# Nonlinear Fermi-level pinning by a U-shaped continuum of interface states

A metal contact on dry-etched n-type GaN is modelled here with a sheet of disorder-induced states at the semiconductor surface. Their density is lowest at the neutrality level and rises towards both band edges. The task is to find how the electron barrier follows the metal work function.

## Model and conventions

All barriers, work functions and affinities are energies, and $q>0$ is the elementary charge. The premises are as follows.

- A layer of thickness $d$ and permittivity $e_i$ separates the metal from the plane of the interface states. It contains no charge.
- The metal work function $\phi_M$ and the electron affinity $\chi$ are measured from the same electron reference level in the layer. For a vacuum gap this is the vacuum level.
- The barrier $\phi_B$ is the distance from the Fermi level $E_F$ up to the conduction band edge $E_c$ at the plane of the states.
- The state sheet is neutral when the states are filled up to the neutrality level, which lies $\phi_{B0}$ below $E_c$.
- States are filled up to $E_F$ and empty above it.
- The space charge of the semiconductor is left out of the charge balance. A bound on its effect is derived near the end.

Define

$$u=\phi_B-\phi_{B0},\qquad \phi_{M0}=\chi+\phi_{B0}.$$

For $u>0$ the Fermi level lies below the neutrality level by $u$. The density of states per area and energy, taken at the Fermi level, is

$$D(u)=D_0\cosh\frac{u}{E_1}.$$

Here $D_0$ is the minimum density and $E_1$ is the energy over which the U-shape rises. Since $\cosh$ is even, the same formula gives the density at a distance $|u|$ above or below the neutrality level.

**Result.** The work function and the barrier are related by

$$\phi_M-\phi_{M0}=u+\frac{q^2 d D_0E_1}{e_i}\sinh\frac{u}{E_1},$$

and the local slope is

$$S(u)=\frac{du}{d\phi_M}=\frac{1}{1+q^2 d\,D(u)/e_i}.$$

## First derivation: charge balance and band alignment

**Step 1: count the charge.** When the Fermi level moves from the neutrality level down by $u$, the states in between lose their electrons. The number of electrons lost per area is

$$n(u)=\int_0^u D_0\cosh\frac{v}{E_1}\,dv=D_0E_1\sinh\frac{u}{E_1}.$$

The sheet carries the charge $+qn$ per area. For $u<0$ the same formula gives $n<0$, which means extra electrons and a negative sheet.

**Step 2: find the field.** The contact as a whole is neutral, so the metal surface carries $-qn$ per area. Gauss's law gives a field of magnitude $q|n|/e_i$ in the layer. For $n>0$ it points from the states to the metal, so the electrostatic potential is higher at the states by $qnd/e_i$. An electron has charge $-q$, and its reference level is therefore higher at the metal by

$$\Delta=\frac{q^2 d\,n}{e_i}.$$

**Step 3: align the levels.** In equilibrium $E_F$ is common to both sides. At the metal the reference level lies $\phi_M$ above $E_F$. At the semiconductor it lies $\chi$ above $E_c$, and so $\chi+\phi_B$ above $E_F$. The difference of the two heights is

$$\Delta=\phi_M-\chi-\phi_B=\phi_M-\phi_{M0}-u.$$

**Step 4: combine.** Equating the two expressions for $\Delta$ and inserting $n(u)$ gives

$$\phi_M-\phi_{M0}=u+\frac{q^2 d D_0E_1}{e_i}\sinh\frac{u}{E_1}.$$

**Step 5: differentiate.** The derivative with respect to $u$ is

$$\frac{d\phi_M}{du}=1+\frac{q^2 d D_0}{e_i}\cosh\frac{u}{E_1}=1+\frac{q^2 d\,D(u)}{e_i}.$$

It is positive, so each work function belongs to one barrier, and its reciprocal is $S(u)$.

## Second derivation: minimum of the energy

This route does not take a common Fermi level as a starting point. It counts the energy of moving electrons and looks for the minimum.

**Step 1: choose the starting state.** Let the metal and the state sheet both be neutral, with no field in the layer. The neutrality level then lies $\chi+\phi_{B0}=\phi_{M0}$ below the reference level, and the metal's Fermi level lies $\phi_M$ below it.

**Step 2: move electrons.** Transfer $n$ electrons per area from the states to the metal, taking the highest filled states first. An electron at depth $v$ below the neutrality level costs $\phi_{M0}+v$ to lift to the reference level. It releases $\phi_M$ on entering the metal. A negative $n$ describes the reverse transfer with the same expressions.

**Step 3: write the depth as a function of the number moved.** With $n_1=D_0E_1$, counting states down to depth $v$ gives $n=n_1\sinh(v/E_1)$, or

$$v(n)=E_1\,\mathrm{arsinh}\frac{n}{n_1}.$$

The depth contributes the energy per area

$$U(n)=\int_0^n v(n')\,dn'=E_1\left[n\,\mathrm{arsinh}\frac{n}{n_1}-\sqrt{n^2+n_1^2}+n_1\right].$$

**Step 4: add the capacitor energy.** The transferred charge $qn$ per area sits on a capacitor of capacitance $e_i/d$ per area. Its stored energy is $q^2n^2d/(2e_i)$. The total energy change per area is

$$W(n)=-(\phi_M-\phi_{M0})\,n+U(n)+\frac{q^2 d\,n^2}{2e_i}.$$

**Step 5: find the stationary point.** Setting $dW/dn=0$ gives

$$\phi_M-\phi_{M0}=E_1\,\mathrm{arsinh}\frac{n}{n_1}+\frac{q^2 d\,n}{e_i}.$$

At this point, moving one more electron costs no energy. The highest filled interface state is therefore level with the Fermi level of the metal. That state lies $v$ below the neutrality level and $\phi_{B0}+v$ below $E_c$. Hence $\phi_B=\phi_{B0}+v$ and $v=u$. Substituting $n=n_1\sinh(u/E_1)$ yields

$$\phi_M-\phi_{M0}=u+\frac{q^2 d D_0E_1}{e_i}\sinh\frac{u}{E_1}.$$

**Step 6: check that it is a minimum.** Since $dv/dn=E_1/\sqrt{n^2+n_1^2}=1/D(u)$, the second derivative is

$$\frac{d^2W}{dn^2}=\frac{1}{D(u)}+\frac{q^2 d}{e_i}>0.$$

The energy is convex in $n$, and the stationary point is its one minimum.

**Step 7: obtain the slope.** Differentiating the stationarity condition with respect to $\phi_M$ gives $(d^2W/dn^2)(dn/d\phi_M)=1$. Therefore

$$\frac{du}{d\phi_M}=\frac{dv}{dn}\,\frac{dn}{d\phi_M}=\frac{1/D(u)}{1/D(u)+q^2 d/e_i}=\frac{1}{1+q^2 d\,D(u)/e_i}.$$

## Reading the curve

Three dimensionless quantities shorten the formulas:

$$g=\frac{q^2 d D_0}{e_i},\qquad s=\frac{u}{E_1},\qquad S_0=\frac{1}{1+g}.$$

The result becomes $\phi_M-\phi_{M0}=E_1(s+g\sinh s)$ with $S=1/(1+g\cosh s)$.

**The slope peaks at neutrality.** Because $\cosh s$ grows with $|s|$, the slope falls as the Fermi level moves from the neutrality level towards either band edge. Expansion about $u=0$ gives

$$S(u)=S_0\left[1-\frac{1-S_0}{2}\,\frac{u^2}{E_1^2}+O(u^4)\right].$$

The linear term vanishes, so the curvature of the U-shape enters the slope at second order.

**The barrier has two upper bounds.** Take $\phi_M>\phi_{M0}$, so that $u>0$. Since $\sinh s\ge s$, the first bound is

$$u\le S_0(\phi_M-\phi_{M0}).$$

Dropping the positive term $u$ from the right-hand side of the result gives the second:

$$u\le E_1\,\mathrm{arsinh}\frac{\phi_M-\phi_{M0}}{gE_1}.$$

The second bound grows logarithmically for large work-function offsets.

**A chord overstates the local slope.** The chord from the neutrality point has the slope

$$\frac{u}{\phi_M-\phi_{M0}}=\frac{1}{1+g\,(\sinh s)/s}.$$

For $s>0$, the function $s\cosh s-\sinh s$ starts at zero and has the positive derivative $s\sinh s$. Thus $(\sinh s)/s<\cosh s$, and the chord is steeper than the tangent at its far end. By symmetry the same holds for $s<0$.

## Worked example

The band gap of GaN is 3.44 eV at 300 K (compiled value, Wing 2021). The remaining parameters are assumed for the model contact:

- neutrality barrier $\phi_{B0}$ = 1.5 eV
- minimum density $D_0$ = 10¹³ cm⁻² eV⁻¹
- rise energy $E_1$ = 0.5 eV
- layer thickness $d$ = 0.5 nm
- relative permittivity of the layer $e_i/\varepsilon_0$ = 4

The numbers below are therefore results of the model. They give $g$ = 0.226 and a peak slope $S_0$ = 0.816.

| $u$ (eV) | $\phi_B$ (eV) | $D(u)$ (cm⁻² eV⁻¹) | $\phi_M-\phi_{M0}$ (eV) | $S(u)$ |
|---|---|---|---|---|
| −1 | 0.500 | 3.76 × 10¹³ | −1.41 | 0.540 |
| 0 | 1.5 | 10¹³ | 0 | 0.816 |
| 0.5 | 2 | 1.54 × 10¹³ | 0.633 | 0.741 |
| 1.0 | 2.50 | 3.76 × 10¹³ | 1.41 | 0.540 |

The first and last rows show the symmetry: $D$ and $S$ are equal, while the work-function offset changes sign.

The gap limits $u$ to the range from $-\phi_{B0}$ at the conduction band edge to $E_g-\phi_{B0}$ at the valence band edge. The slope formula tends to 0.305 at the first limit and to 0.154 at the second. The valence band edge lies farther from the assumed neutrality level, and its limiting slope is lower.

**From work function to barrier.** Let a metal have $\phi_M-\phi_{M0}$ = 1.2 eV. The equation to solve is

$$s+g\sinh s=\frac{\phi_M-\phi_{M0}}{E_1}.$$

Its left side increases with $s$, so a bracketing root search finds the one solution, $s$ = 1.76. The barrier is then obtained in three steps:

1. The shift from neutrality is $u=E_1s$ = 0.881 eV.
2. The barrier is $\phi_B=\phi_{B0}+u$ = 2.38 eV.
3. The local slope is $S$ = 0.596, while the chord from neutrality has the slope 0.734.

A constant density $D_0$ would give $u=S_0(\phi_M-\phi_{M0})$ = 0.979 eV. The rise of the density towards the band edge lowers the barrier by the difference, 98.0 meV.

The barrier shift starts out along the constant-density line and bends away below it as the work-function offset grows. The plot shows $u$ against $\phi_M-\phi_{M0}$ for the model contact, with $E_1$ = 0.5 eV and $g$ = 0.226 held fixed, together with the two upper bounds derived above. The constant-density line is the tighter bound at small offsets, and the logarithmic one is tighter at large offsets.

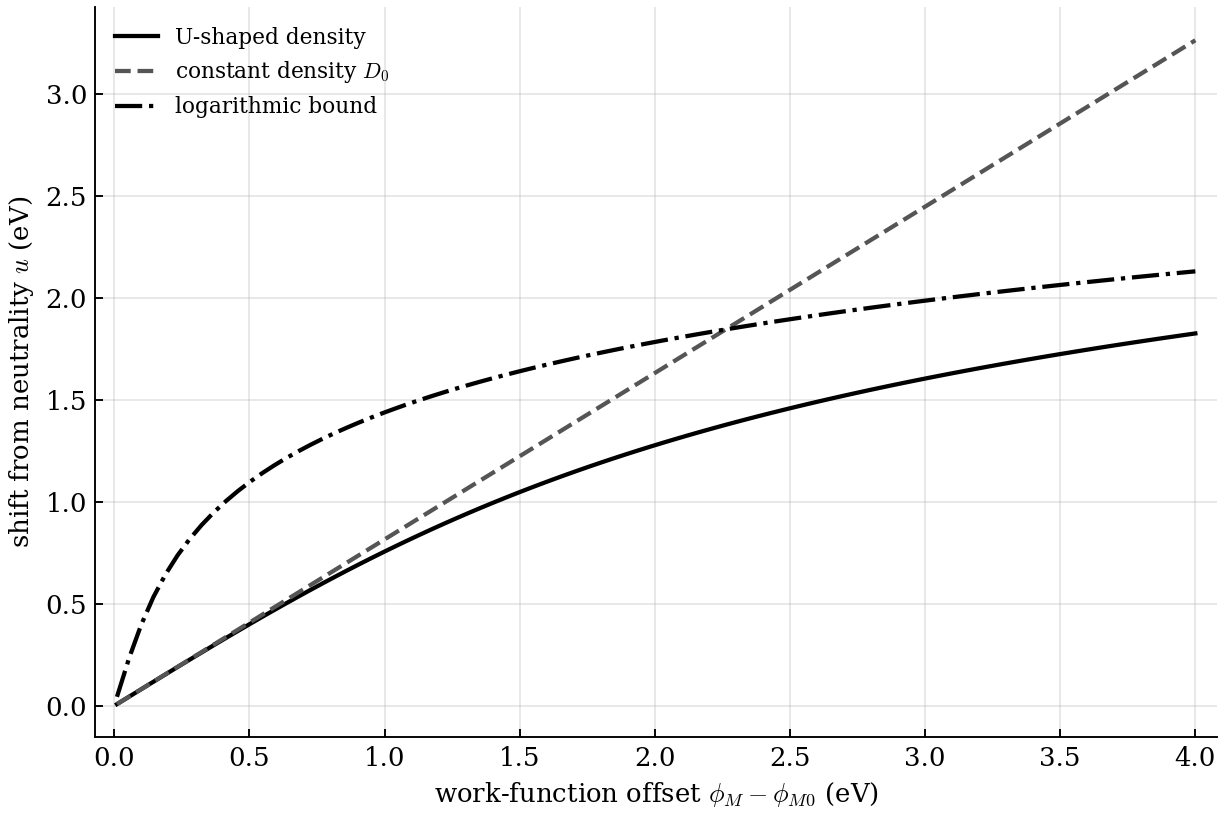

## Finding the U-shape from two slopes

Solving the slope formula for the density gives

$$D(u)=\frac{e_i}{q^2 d}\left(\frac{1}{S(u)}-1\right).$$

In the ratio of two densities the layer constants cancel. With one slope $S_0$ at neutrality and another slope $S$ at a known $u\neq0$,

$$E_1=\frac{|u|}{\mathrm{arcosh}\,r},\qquad r=\frac{1/S-1}{1/S_0-1}.$$

This needs $r>1$, which the model supplies because $S<S_0$.

**Exercise.** Made-up readings give a slope of 0.8 at neutrality and 0.5 at $u$ = 1.0 eV. Find $E_1$, then find $D_0$ with the layer of the worked example.

**Solution.** The density ratio is $r$ = 4, which gives $E_1$ = 0.485 eV. The slope at neutrality gives $D_0$ = 1.11 × 10¹³ cm⁻² eV⁻¹. The value of $E_1$ does not depend on $d$ or $e_i$, whereas $D_0$ is proportional to $e_i/d$.

## What each route assumes

**Both routes** place the states in one plane and treat the layer as a linear dielectric. They use the overall neutrality of the contact and Gauss's law, either directly or through the capacitance of the layer. The density of states keeps its form when the metal is changed, and its minimum coincides with the neutrality level. The work function of the metal does not depend on the transferred charge.

**The charge-balance route** takes a common Fermi level as its equilibrium condition. It needs no expression for the energy.

**The energy route** assumes that electrons can pass between the states and the metal until the energy is lowest. Their interaction enters through the capacitor energy alone. The common Fermi level then follows from the minimum, and convexity shows that the solution is stable.

Two shared premises can be relaxed with a short calculation.

### Sharp filling of the states

At temperature $T$, replace the sharp filling by the Fermi function $f$ and continue the $\cosh$ density beyond the gap. Let $\tau=k_BT/E_1<1$, and let $y$ be the energy from $E_F$ in units of $k_BT$. The rate at which the sheet loses electrons is the density averaged with the weight $-df/dy$:

$$\frac{dn}{du}=D_0\int_{-\infty}^{\infty}\frac{\cosh(\tau y-u/E_1)}{4\cosh^2(y/2)}\,dy.$$

The part of the numerator that is odd in $y$ integrates to zero. The substitution $t=1/(1+e^{y})$ turns the remainder into a beta function, with the result

$$\frac{dn}{du}=\theta D(u),\qquad \theta=\Gamma(1+\tau)\Gamma(1-\tau)=\frac{\pi\tau}{\sin\pi\tau}.$$

By symmetry $n=0$ at $u=0$. The barrier law therefore keeps its form, with $D_0$ replaced by $\theta D_0$. At 300 K the model contact has $\theta$ = 1.0044.

### No space charge in the semiconductor

Assume a uniform density of ionised donors, $N_d$ = 10¹⁷ cm⁻³, a contact normal along the $c$ axis and a depleted surface. The static relative permittivity of GaN along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute). With the bulk and surface Fermi levels inside the gap, the band bending is smaller than $E_g$. The depletion approximation then bounds the number of uncovered donors per area:

$$n_d<\frac{\sqrt{2\varepsilon_sN_dE_g}}{q},$$

where $\varepsilon_s$ is the permittivity of the semiconductor. The donor charge adds $\delta=q^2dn_d/e_i$ to the right-hand side of the barrier law. At fixed $\phi_M$ it lowers $u$ by at most $\delta$, because the original right-hand side rises with $u$ at a rate of at least 1. For the model contact this reduction is below 45.0 meV.